# How much does the channel cost the gate?

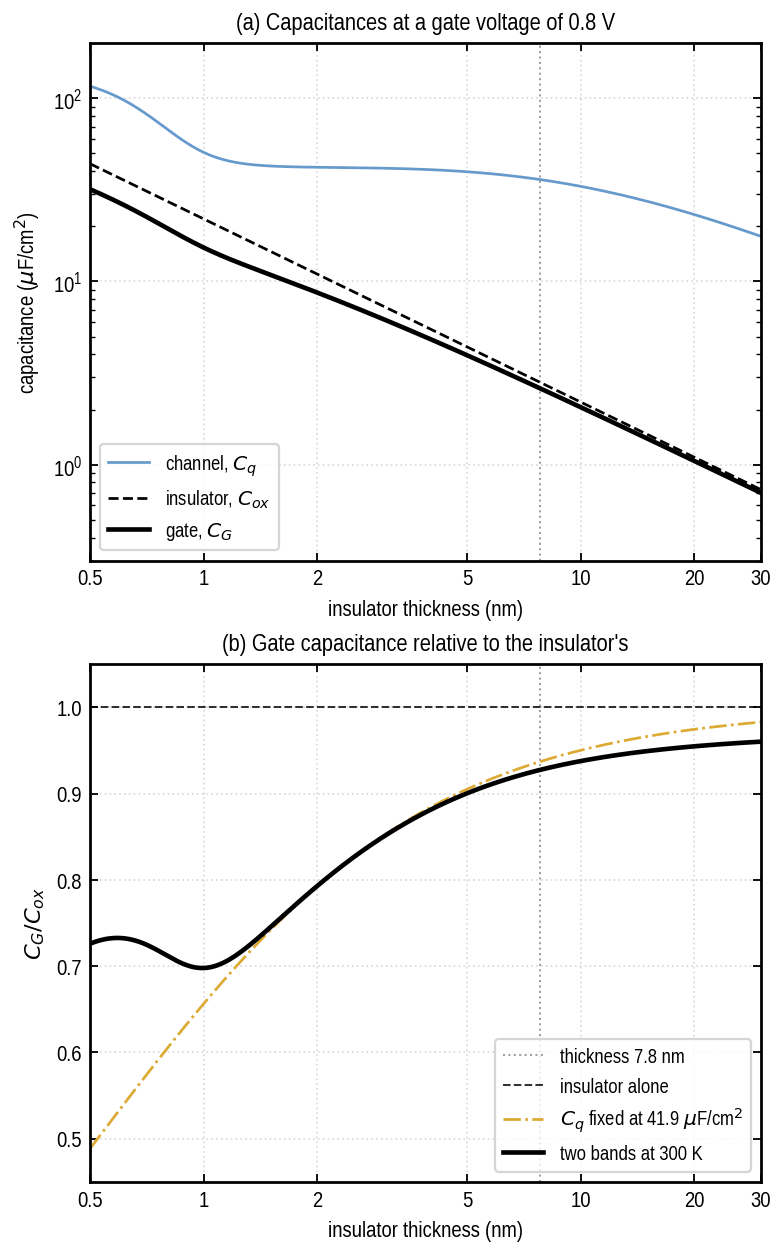

The model is a two-dimensional channel of zero thickness at 300 K, without traps. Its lowest band resembles that of monolayer WS₂; the mass and valley degeneracy of its second band are freely chosen. Gate voltage is counted from the point where an empty channel would have its Fermi level at the lowest band edge.

## One band sets the scale

**1. How much extra insulator is the channel worth at the dotted line?**

In (a), $C_{ox}$ is about 22 µF/cm² at 1 nm and scales as $1/d$, with $d$ the insulator thickness. At the dotted line the blue curve reads about 36 µF/cm², so the channel in series acts like $22/36\approx0.6$ nm of added insulator. Beside 7.8 nm that is a correction of less than a tenth; the gap below 1.0 in (b) shows its size.

**2. Where is a constant $C_q$ good enough?**

Where the yellow and black curves in (b) run together: from roughly 1.3 to 5 nm they agree within about 0.01. This is the blue plateau in (a), where the first band is degenerate and the second nearly empty. The constancy of $C_q$ doesn't make it negligible: at 2 nm it still removes about a fifth of $C_{ox}$.

## Both ends depart from it

**3. Why does the black curve flatten on the right, while the yellow one keeps approaching 1?**

At 30 nm, $C_q$ has dropped below half its plateau value, so the Fermi level lies just below the band edge. For still sparser electrons, $C_q\approx qn/V_T$, where $n$ is the electron density, $q$ the elementary charge and $V_T=0.026$ V the thermal voltage. Nearly all of the 0.8 V then falls across the insulator, giving $qn\approx0.8\,\text{V}\times C_{ox}$ and

$$\frac{C_q}{C_{ox}}\approx\frac{0.8}{0.026}\approx31.$$

Thickness has cancelled. The loss approaches $1/(1+31)\approx3\,\%$ and thereafter shrinks only very slowly. It is small, but thickening the insulator barely removes it.

**4. What must the blue curve do in (a) to produce the dip and hump in (b)?**

$C_G/C_{ox}$ depends only on $C_q/C_{ox}$, so it turns wherever the blue curve runs parallel to the dashed line on these logarithmic axes. Between the two turning points blue is steeper: as the insulator thins, $C_q$ grows faster than $C_{ox}$, because the Fermi level is approaching and then entering the second band.

The effect is large. At 0.5 nm, $C_q$ is about 116 µF/cm², of which some 74 lies above the 42 of the first band. The second band thus supplies nearly two thirds of the capacitance while holding only 20 % of the electrons: capacitance counts the states available near the Fermi level, not the charge already stored. Compare black with yellow at the left edge to see what this saves; a different second band would move and reshape the dip.

The run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
